Dear colleague,

In the model I set out here, the width that conduction electrons give to the vibration of an adsorbed hydrogen atom follows from one quantity, the transport cross-section of the screened proton for electrons at the Fermi surface. I shall derive the friction on a slow ion, express it through phase shifts, reduce it to the Fermi–Teller logarithm at high density, and turn it into a lifetime and a linewidth for a model of H on copper.

## 1. Premises

I use Hartree atomic units, $\hbar=m=e^2/4\pi\varepsilon_0=1$, with $m$ the electron mass. Lengths are then in Bohr radii $a_0$, and a friction coefficient, which is a force divided by a velocity, is in units of $\hbar/a_0^2$. I restore $\hbar$ and $m$ where you need them to convert a result.

**P1.** The host is jellium: a uniform positive background neutralised by spin-unpolarised electrons of density $n$ at zero temperature. The electrons move as independent particles of energy $k^2/2$, and their interaction enters through the screening of the ion. They fill a Fermi sphere of radius $k_F$, so that

$$n=\frac{k_F^3}{3\pi^2}=\frac{3}{4\pi r_s^3},\qquad v_F=k_F,\qquad E_F=\frac{k_F^2}{2},\tag{1}$$

where $r_s$ is the radius of the sphere that holds one electron on average.

**P2.** The ion has charge number $Z$ and mass $M\gg m$. It is treated as a classical particle that moves without recoil at a constant velocity $\mathbf v$, with $v\ll v_F$.

**P3.** In the rest frame of the ion, the ion and its screening cloud give an electron the static, spherically symmetric potential energy $V(r)$, taken to be the same as for an ion at rest. It is no more singular than $1/r$ at the origin and falls off at least exponentially at large $r$. Scattering from it is elastic and conserves spin, and the cross-section is a smooth function of $k$ near $k_F$.

**P4.** The electrons that approach the ion have the distribution of the undisturbed Fermi sea.

**P5.** The screening is complete: the cloud contains $Z$ electrons in excess of the uniform gas.

## 2. The force on the ion

Go to the rest frame of the ion. An electron with momentum $\mathbf k$ in this frame has momentum $\mathbf k+\mathbf v$ in the laboratory. By P4 the occupation of the incoming states is therefore a displaced Fermi sphere,

$$N(\mathbf k)=\Theta\big(k_F-|\mathbf k+\mathbf v|\big),$$

with $\Theta$ the unit step function.

A collision takes $\mathbf k$ into $\mathbf k'$, with $k'=k$, and hands the ion the momentum $\mathbf k-\mathbf k'$. Let $\theta$ be the scattering angle and $f(\theta)$ the scattering amplitude, so that $d\sigma/d\Omega=|f|^2$. Since $V$ is spherical, the component of $\mathbf k'$ perpendicular to $\mathbf k$ averages to zero over the azimuth. What remains of the transfer is $(1-\cos\theta)\,\mathbf k$. This defines the transport cross-section,

$$\sigma_{\rm tr}(k)=\int|f(\theta)|^2\,(1-\cos\theta)\,d\Omega.\tag{2}$$

A beam of unit density has flux $k$, and so it exerts the force $k\,\sigma_{\rm tr}(k)\,\mathbf k$.

The Pauli principle leaves the sum of these forces unchanged. To see this, write the total momentum transfer per unit time with the blocking factor included, as a sum over $\mathbf k$ and $\mathbf k'$ of

$$W_{\mathbf k\mathbf k'}\,N(\mathbf k)\,[1-N(\mathbf k')]\,(\mathbf k-\mathbf k').$$

The transition rate $W_{\mathbf k\mathbf k'}$ depends on the common energy and on the angle between the two momenta, so it is symmetric under their exchange. The product $N(\mathbf k)N(\mathbf k')$ is symmetric too, while $\mathbf k-\mathbf k'$ changes sign. The term containing that product thus sums to zero, and we may drop the blocking factor. With a factor 2 for spin,

$$\mathbf F=2\int\frac{d^3k}{(2\pi)^3}\,N(\mathbf k)\,k\,\sigma_{\rm tr}(k)\,\mathbf k.\tag{3}$$

By axial symmetry $\mathbf F$ lies along the line of $\mathbf v$. Call its component in the direction of motion $F_\parallel$, and let $\mu$ be the cosine of the angle between $\mathbf k$ and $\mathbf v$. Because $v<k_F$, the origin lies inside the displaced sphere, and in each direction the occupied states run from $k=0$ to the positive root $K$ of $K^2+2Kv\mu+v^2=k_F^2$:

$$K(\mu)=-v\mu+\sqrt{k_F^2-v^2(1-\mu^2)}.$$

With $d^3k=2\pi k^2\,dk\,d\mu$, equation (3) becomes

$$F_\parallel=\frac{1}{2\pi^2}\int_{-1}^{1}\mu\,G\big(K(\mu)\big)\,d\mu,\qquad G(K)=\int_0^K k^4\sigma_{\rm tr}(k)\,dk.\tag{4}$$

Now expand in $v$. Since $K=k_F-v\mu+O(v^2)$ and $\sigma_{\rm tr}$ is smooth,

$$G(K)=G(k_F)-v\mu\,k_F^4\,\sigma_{\rm tr}(k_F)+O(v^2).$$

The first term is independent of $\mu$ and drops out of (4): a Fermi sea at rest relative to the ion exerts no force. The second term brings in $\int_{-1}^1\mu^2d\mu=2/3$. There is no term in $v^2$, because $K$ is unchanged when $v$ and $\mu$ both change sign, which makes $F_\parallel$ odd in $v$. Hence

$$F_\parallel=-\frac{k_F^4}{3\pi^2}\,\sigma_{\rm tr}(k_F)\,v+O(v^3).$$

The work done on the ion over a path element $dx$ is $dE=F_\parallel\,dx$. Using (1) and restoring the electron mass, we obtain to first order in $v$

$$-\frac{dE}{dx}=\eta\,v,\qquad \eta=n\,m\,v_F\,\sigma_{\rm tr}(k_F).\tag{5}$$

This energy goes to the electrons. In the laboratory a collision changes the energy of an electron by $\tfrac12|\mathbf k'+\mathbf v|^2-\tfrac12|\mathbf k+\mathbf v|^2=\mathbf v\cdot(\mathbf k'-\mathbf k)$, and the sum over all collisions per unit time is $-\mathbf v\cdot\mathbf F=\eta v^2$. We have expanded in the velocity and made no expansion in the strength of $V$.

## 3. The cross-section in terms of phase shifts

The phase shifts $\delta_l(k)$ are defined by the asymptotic form $\sin(kr-l\pi/2+\delta_l)$ of the reduced radial wave function $u_l(r)$. I take them continuous in $k$ and vanishing as $k\to\infty$; an attractive potential then has positive phase shifts. With $w=\cos\theta$ and the Legendre polynomials $P_l$, the partial-wave expansion for a short-ranged central potential reads

$$f=\frac1k\sum_{l=0}^\infty(2l+1)\,e^{i\delta_l}\sin\delta_l\,P_l(w).$$

Insert this in (2), with $d\Omega=2\pi\,dw$. The term 1 in the weight $1-w$ calls for the orthogonality relation

$$\int_{-1}^1P_lP_{l'}\,dw=\frac{2}{2l+1}\quad\text{for }l'=l,$$

the integral being zero otherwise. For the term $w$, the recurrence $(2l+1)\,wP_l=(l+1)P_{l+1}+lP_{l-1}$ shows that $l$ couples to $l\pm1$ and to no other value, with

$$\int_{-1}^1w\,P_lP_{l+1}\,dw=\frac{2(l+1)}{(2l+1)(2l+3)}.$$

Each neighbouring pair appears twice in $|f|^2$, with complex-conjugate phase factors that add up to $2\cos(\delta_l-\delta_{l+1})$. Therefore

$$\sigma_{\rm tr}=\frac{4\pi}{k^2}\sum_{l=0}^\infty\Big[(2l+1)\sin^2\delta_l-2(l+1)\sin\delta_l\sin\delta_{l+1}\cos(\delta_l-\delta_{l+1})\Big].$$

In the first term split $2l+1$ into $(l+1)+l$, and shift the index of the second part by one, so that it becomes $\sum_l(l+1)\sin^2\delta_{l+1}$. Every term now carries the factor $l+1$, and the identity

$$\sin^2A+\sin^2B-2\sin A\sin B\cos(A-B)=\sin^2(A-B)$$

collects them into

$$\sigma_{\rm tr}(k)=\frac{4\pi}{k^2}\sum_{l=0}^\infty(l+1)\sin^2(\delta_l-\delta_{l+1}).\tag{6}$$

Put (6) into (5) and use $n=3/(4\pi r_s^3)$. The result, in atomic units and with all phase shifts taken at $k_F$, is

$$\boxed{-\frac{dE}{dx}=\frac{3v}{k_Fr_s^3}\,S,\qquad S=\sum_{l=0}^\infty(l+1)\sin^2(\delta_l-\delta_{l+1}).}\tag{7}$$

The other form of $n$ in (1) gives the equivalent expression $\eta=4\hbar k_F^2S/3\pi$. No term of $S$ is negative, so the force cannot accelerate the ion. The range of validity of (7) is that of P1 to P4.

## 4. The constraint from complete screening

Premise P5 ties the same phase shifts to the charge of the ion. Place the ion at the centre of a hard-walled sphere whose radius $L$ is much larger than the range of $V$. The allowed wave numbers satisfy

$$kL-\frac{l\pi}{2}+\delta_l(k)=j\pi.$$

With our convention for $\delta_l$, the integer $j$ is the number of nodes of $u_l$ in $0<r\le L$. By the oscillation theorem it numbers the levels of that $l$ from the lowest upward, bound states included. Switching on $V$ thus raises the number of levels below $E_F$ by $\delta_l(k_F)/\pi$, once the rounding to whole numbers is averaged over $L$. Each level holds $2(2l+1)$ electrons, and P5 becomes the Friedel sum rule,

$$Z=\frac2\pi\sum_{l=0}^\infty(2l+1)\,\delta_l(k_F).\tag{8}$$

One case needs no further information on $V$. If the phase shifts with $l\ge1$ are set to zero, (8) gives $\delta_0=\pi Z/2$, and (7) gives

$$\eta_s=\frac{4k_F^2}{3\pi}\sin^2\frac{\pi Z}{2}.\tag{9}$$

For a proton this is the case $S=1$.

## 5. Born approximation and the Fermi–Teller limit

For this section I add two premises. The potential is an exponentially screened Coulomb potential,

$$V(r)=-\frac{Z}{r}\,e^{-\kappa r},$$

and its phase shifts are small compared with unity, so that we treat it in the first Born approximation.

**The screening constant.** To first order in $V$ the phase shifts are

$$\delta_l=-2k\int_0^\infty V(r)\,j_l^2(kr)\,r^2\,dr,\tag{10}$$

with $j_l$ the spherical Bessel functions. These obey $\sum_l(2l+1)j_l^2=1$, so that

$$\sum_l(2l+1)\,\delta_l=2kZ\int_0^\infty re^{-\kappa r}dr=\frac{2kZ}{\kappa^2}.$$

The sum rule (8) then requires

$$\kappa^2=\frac{4k_F}{\pi}.\tag{11}$$

This is the Thomas–Fermi value $\kappa^2=4\pi\,dn/dE_F$, since (1) gives $dn/dE_F=k_F/\pi^2$.

**The cross-section.** With the momentum transfer $q=2k\sin(\theta/2)$, the Born amplitude is

$$f=-\frac2q\int_0^\infty rV(r)\sin qr\,dr=\frac{2Z}{q^2+\kappa^2}.$$

From $q^2=2k^2(1-\cos\theta)$ we have $1-\cos\theta=q^2/2k^2$ and $d\Omega=2\pi q\,dq/k^2$, with $q$ running from 0 to $2k$. At the Fermi surface, (2) becomes

$$\sigma_{\rm tr}(k_F)=\frac{4\pi Z^2}{k_F^4}\int_0^{2k_F}\frac{q^3\,dq}{(q^2+\kappa^2)^2}.\tag{12}$$

Substitute $y=q^2/\kappa^2$. The upper limit becomes $b=4k_F^2/\kappa^2$, which by (11) equals $\pi k_F$, and the integral is

$$\frac12\int_0^b\frac{y\,dy}{(1+y)^2}=\frac12\left[\ln(1+b)-\frac{b}{1+b}\right].$$

In (5) the factor $nv_F=k_F^4/3\pi^2$ cancels the $k_F^{-4}$ of (12), and we are left with

$$\boxed{-\frac{dE}{dx}=\frac{2Z^2v}{3\pi}\left[\ln(1+\pi k_F)-\frac{\pi k_F}{1+\pi k_F}\right].}\tag{13}$$

**High density.** For $b\gg1$ the bracket is $\ln b-1+2/b+O(b^{-2})$. Dropping the terms that vanish as $b\to\infty$ and restoring the units,

$$-\frac{dE}{dx}\simeq\frac{2Z^2}{3\pi}\,\frac{\hbar v}{a_0^2}\,\big[\ln(\pi k_Fa_0)-1\big].\tag{14}$$

The leading term is the Fermi–Teller logarithm. You can read its origin from (12): for $q\gg\kappa$ the integrand is $1/q$, and it is cut off below by screening and above by backscattering, which yields $\ln(2k_F/\kappa)=\tfrac12\ln b$.

The same limit meets the premise of small phase shifts. For the s wave, (10) gives

$$\delta_0^{\rm B}=\frac{2Z}{k_F}\int_0^\infty e^{-\kappa r}\,\frac{\sin^2k_Fr}{r}\,dr=\frac{Z}{2k_F}\ln(1+\pi k_F),\tag{15}$$

which tends to zero as $k_F\to\infty$ at fixed $Z$. Equation (15) lets you check that premise at a given density before you use (13).

## 6. From friction to a lifetime and a linewidth

To pass from the uniform gas to an adsorbate I need two more premises.

**P6 (local-density friction).** An atom at a given position feels the friction of a uniform gas whose density equals that of the clean surface at that position. A hydrogen atom is a proton with its screening cloud, so $Z=1$.

**P7.** The atom performs small classical harmonic oscillations of angular frequency $\omega$ on a rigid lattice. The quantum $\hbar\omega$ is small compared with $E_F$, and the force $-\eta\mathbf v$ is taken to follow the velocity without delay.

Let $z$ be the displacement from equilibrium. The variation of $\eta$ with $z$ contributes a force proportional to $z\dot z$, which is of second order in the amplitude. To first order we therefore use $\eta$ at the equilibrium site:

$$\ddot z+\gamma\dot z+\omega^2z=0,\qquad\gamma=\frac{\eta}{M}.$$

For $\gamma<2\omega$ the solution is proportional to $e^{-\gamma t/2}\cos(\omega't+\varphi)$, with $\omega'^2=\omega^2-\gamma^2/4$ and a constant phase $\varphi$. Over one period $T=2\pi/\omega'$ both $z$ and $\dot z$ are multiplied by $e^{-\gamma T/2}$. The energy is quadratic in them and is multiplied by $e^{-\gamma T}$, so its lifetime is $\tau=1/\gamma$.

If you drive the mode with a force $F_0\cos\Omega t$, the steady displacement is the real part of $F_0e^{-i\Omega t}/[M(\omega^2-\Omega^2-i\gamma\Omega)]$. The time average of force times velocity is the absorbed power,

$$\bar P(\Omega)=\frac{F_0^2}{2M}\,\frac{\gamma\,\Omega^2}{(\omega^2-\Omega^2)^2+\gamma^2\Omega^2}.$$

It peaks at $\Omega=\omega$ and falls to half its peak where $|\omega^2-\Omega^2|=\gamma\Omega$, that is, at $\Omega_\pm=\sqrt{\omega^2+\gamma^2/4}\pm\gamma/2$. These two frequencies differ by $\gamma$. With $\eta=4\hbar k_F^2S/3\pi$ and $E_F=\hbar^2k_F^2/2m$, the lifetime and the full width at half maximum in energy are

$$\tau=\frac{M}{\eta},\qquad\Gamma=\frac{\hbar}{\tau}=\frac{8}{3\pi}\,\frac mM\,E_F\,S.\tag{16}$$

Here $E_F$ is the Fermi energy of the uniform gas at the local density. The frequency has dropped out. Since $\eta$ does not depend on the mass of the ion, the model predicts that when you exchange hydrogen isotopes at the same site, the width scales as $1/M$.

## 7. Illustration: a model of H on copper

I take $M$ = 1.008 amu and assume two model parameters: a local density with $r_s$ = 2.5 at the adsorption site, and a vibrational quantum $\hbar\omega$ = 130 meV. The results below belong to this model and are not measured properties of a copper surface.

Equation (1) gives $n$ = 1.03 × 10²³ cm⁻³, $k_F$ = 0.768 $a_0^{-1}$ and $E_F$ = 8.02 eV. An oscillator with energy $\hbar\omega$ has the peak speed $\sqrt{2\hbar\omega/M}$, which is 0.0030 times $v_F$, and $\hbar\omega/E_F$ is 0.016. Both ratios are small, as P2 and P7 require. The compiled Debye temperature of Cu, 343 K (listed by Wikipedia), puts the top of a Debye phonon spectrum at 29.6 meV. This lies below the assumed quantum, so holding the lattice rigid omits no decay into a single phonon of that spectrum.

**The potential.** To evaluate (7) without the Born approximation, I assume that the screening charge sits on a thin spherical shell of radius $R$. By Gauss's law,

$$V(r)=-Z\left(\frac1r-\frac1R\right)\quad\text{for }r<R,\qquad V(r)=0\quad\text{for }r\ge R.$$

The sum rule (8) will fix $R$, so the shell brings in no further free number. Inside it the radial equation at the Fermi energy is

$$u_l''=\left[\frac{l(l+1)}{r^2}-\frac{2Z}{r}+p^2\right]u_l,\qquad p^2=\frac{2Z}{R}-k_F^2,$$

and $p$ is real at the radius found below. The substitution $u_l=r^{l+1}e^{-pr}g(s)$, with $s=2pr$, turns it into Kummer's equation,

$$s\,g''+(\beta_l-s)\,g'-\alpha_l\,g=0,\qquad\alpha_l=l+1-\frac Zp,\qquad\beta_l=2l+2.$$

The regular solution is $g={}_1F_1(\alpha_l;\beta_l;s)$, whose derivative is $(\alpha_l/\beta_l)\,{}_1F_1(\alpha_l+1;\beta_l+1;s)$. The logarithmic derivative of $u_l/r$ at the shell is thus $l/R-D_l$, where

$$D_l=p\left[1-\frac{2\alpha_l}{\beta_l}\,\frac{{}_1F_1(\alpha_l+1;\beta_l+1;2pR)}{{}_1F_1(\alpha_l;\beta_l;2pR)}\right].$$

Outside, $u_l/r$ is proportional to $j_l(k_Fr)\cos\delta_l-y_l(k_Fr)\sin\delta_l$, with the spherical Neumann functions signed so that $y_0(\xi)=-\cos\xi/\xi$. Equate the two logarithmic derivatives at $R$ and use $j_l'(\xi)=(l/\xi)\,j_l-j_{l+1}$, which $y_l$ obeys as well. The terms in $l/R$ cancel, and

$$\tan\delta_l=\frac{D_l\,j_l(k_FR)-k_F\,j_{l+1}(k_FR)}{D_l\,y_l(k_FR)-k_F\,y_{l+1}(k_FR)}.\tag{17}$$

I keep the partial waves through $l=4$ and set the higher phase shifts to zero. With (17), the sum rule for $Z=1$ is satisfied at $R$ = 1.79 $a_0$. At this radius $u_0$ has no node inside the shell, and by Sturm's comparison theorem neither has any higher $u_l$. Since the potential is also attractive, each $\delta_l$ lies between 0 and $\pi$, which fixes the branch in (17):

| $l$ | $\delta_l(k_F)$ in radians |
|---|---|
| 0 | 1.39 |
| 1 | 0.0559 |
| 2 | 0.00170 |
| 3 | 3.7 × 10⁻⁵ |
| 4 | 5.7 × 10⁻⁷ |

**The damping.** These phase shifts give $S$ = 0.953, of which the term $l=0$ supplies 99.4 percent, and $\sigma_{\rm tr}(k_F)$ = 5.69 Å². Equation (16) converts the friction to a lifetime and a width. The table sets the result beside those of (9) and (13) at the same density.

| Evaluation | $\eta$ in $\hbar/a_0^2$ | $\tau$ in ps | $\Gamma$ in meV |
|---|---|---|---|
| Shell potential, (7) and (17) | 0.238 | 0.186 | 3.53 |
| s wave alone, (9) | 0.250 | 0.178 | 3.70 |
| Born, Thomas–Fermi, (13) | 0.110 | 0.403 | 1.64 |

The first two rows agree to within a tenth, because the s wave carries most of the screening charge and the sum rule then holds $\delta_0$ near $\pi/2$. The friction in the third row is smaller than in the first by a factor of 2.2, a ratio that contains both the change of potential and the Born approximation. Equation (15) gives $\delta_0^{\rm B}$ = 0.80 rad here, so the premise of small phase shifts behind (13) is not met at this density, and I take the first row as the result of the model.

The gap between the s-wave width and the Born width narrows as the gas is thinned, as you can see in the figure, where I plot $\Gamma$ from (9) and (13) against $r_s$ for $Z=1$ and $M$ = 1.008 amu. Both widths fall with increasing $r_s$, the first as $1/r_s^2$, so the predicted line depends strongly on the density assumed at the site. The single point is the result for the shell potential at $r_s$ = 2.5, which lies just below the s-wave curve.

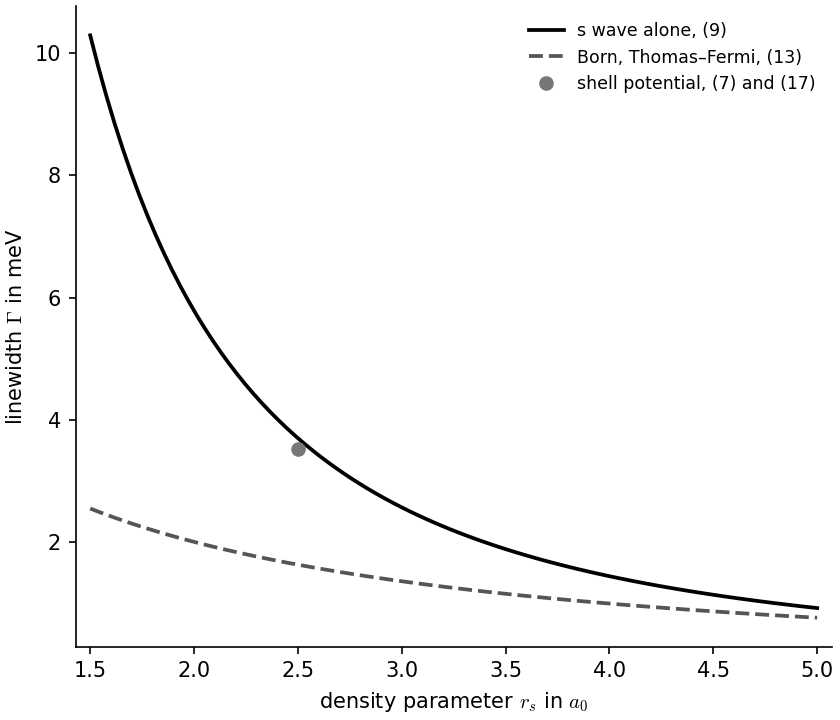

With that friction $\gamma/\omega$ is 0.027, and the mode is underdamped, as (16) requires. The model's hydrogen atom loses its vibrational energy to the electrons with a lifetime of 0.19 ps, which you would see as an absorption line of full width 3.5 meV.